We are going to ride with one electron for about 26 femtoseconds. It sits in an n-type semiconductor with values close to those of gallium nitride, 6 nm from a metal contact at zero bias, and it is moving towards the metal. The field of the depletion layer pushes it back. The metal also pulls it in, because the electron draws screening charge to the metal surface: that pull is the image force. We compute the motion classically, without collisions or tunnelling, once with the image force and once without.

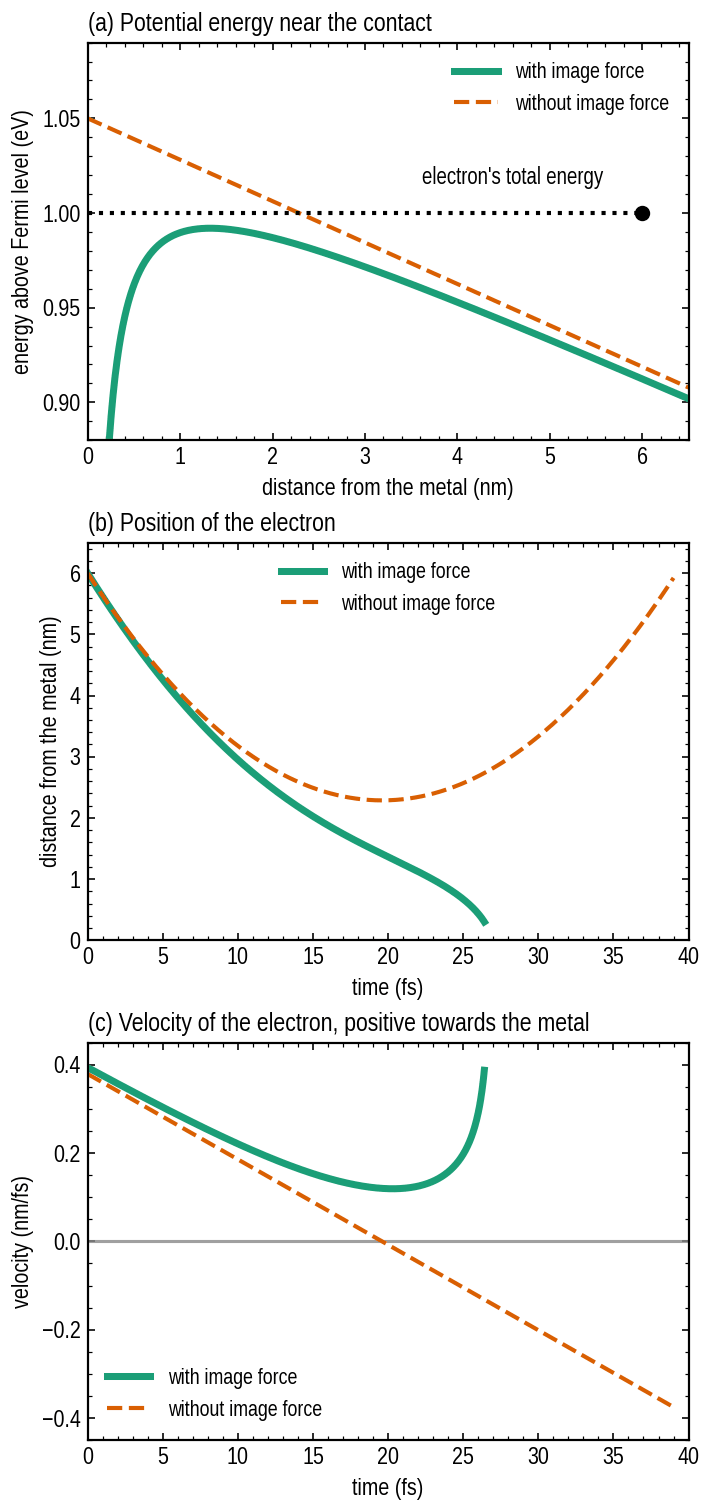

Start at the black dot in the top panel. The dotted line is the electron's total energy, and it stays level all the way. The height of that line above the potential curve is the kinetic energy, so as we move left, watch the gap shrink.

Take the dashed orange case first. Follow the dotted line until it meets the dashed one. There the gap is zero and the electron has to stop. Now look at the lowest point of the dashed curve in the middle panel: it's the same distance. In the bottom panel, the dashed velocity passes through zero at that moment and carries on down the same straight line. A constant force stopped the electron, and the same force sends it back.

Now the green electron. It has the same total energy, but its potential curve never reaches the dotted line. It slows, and it keeps going.

Where is it slowest? Find the minimum of the green curve in the bottom panel and note the time. Carry that time up to the middle panel and read off the distance. Then take that distance to the top panel. You've arrived at the crest of the barrier.

The speed there is about 0.12 nm/fs. The electron's effective mass is 0.199 free-electron masses, which in handy units is 1.13 eV fs²/nm². So its kinetic energy is

$$\tfrac12 \times 1.13 \times 0.12^2 \approx 0.008\ \text{eV}.$$

Check that against the thin gap between crest and dotted line. The electron set out with nearly 0.09 eV, so it crosses with less than a tenth of that.

Let's pause it on the crest, because there's something here worth measuring. The barrier has dropped from 1.05 eV, where the dashed line meets the left axis, to the green maximum. That's a lowering of about 0.058 eV. Now go straight up from the crest to the dashed line. How much is that? Only about half.

So at this spot, the image attraction supplies half of the lowering. The other half is there because the crest stands some way out from the metal, where the dashed line has already come down. And the halves are exactly equal. Call the field's push $F$, the distance of the crest $x_m$, and write the image energy as $-K/x$, where $K$ is a constant set by the permittivity. On the crest the two forces balance:

$$F = \frac{K}{x_m^2} \quad\Rightarrow\quad F x_m = \frac{K}{x_m}.$$

On the left is the drop along the dashed line; on the right, the image energy.

Let the electron go again. Past the crest the image force wins, and the green velocity turns upwards. In the middle panel, the curve that had been flattening bends down towards the metal. We stop the calculation at 0.3 nm, because $-K/x$ runs off to minus infinity at the surface, and no real metal does that. Don't read much into the final speed. By then the crossing has long been decided.

What does this one electron tell us about a diode? It belongs to a whole group: those whose energy of motion towards the metal takes them over the green crest, but wouldn't take them to 1.05 eV. At 300 K the thermal energy $k_BT$ is 0.0259 eV, and the number of electrons able to cross grows exponentially as the barrier falls. The emission current therefore rises by

$$e^{0.058/0.0259} \approx 9.$$

For every electron that would have crossed the dashed barrier, about eight more now get through, and ours is one of them.

Run time: the run behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
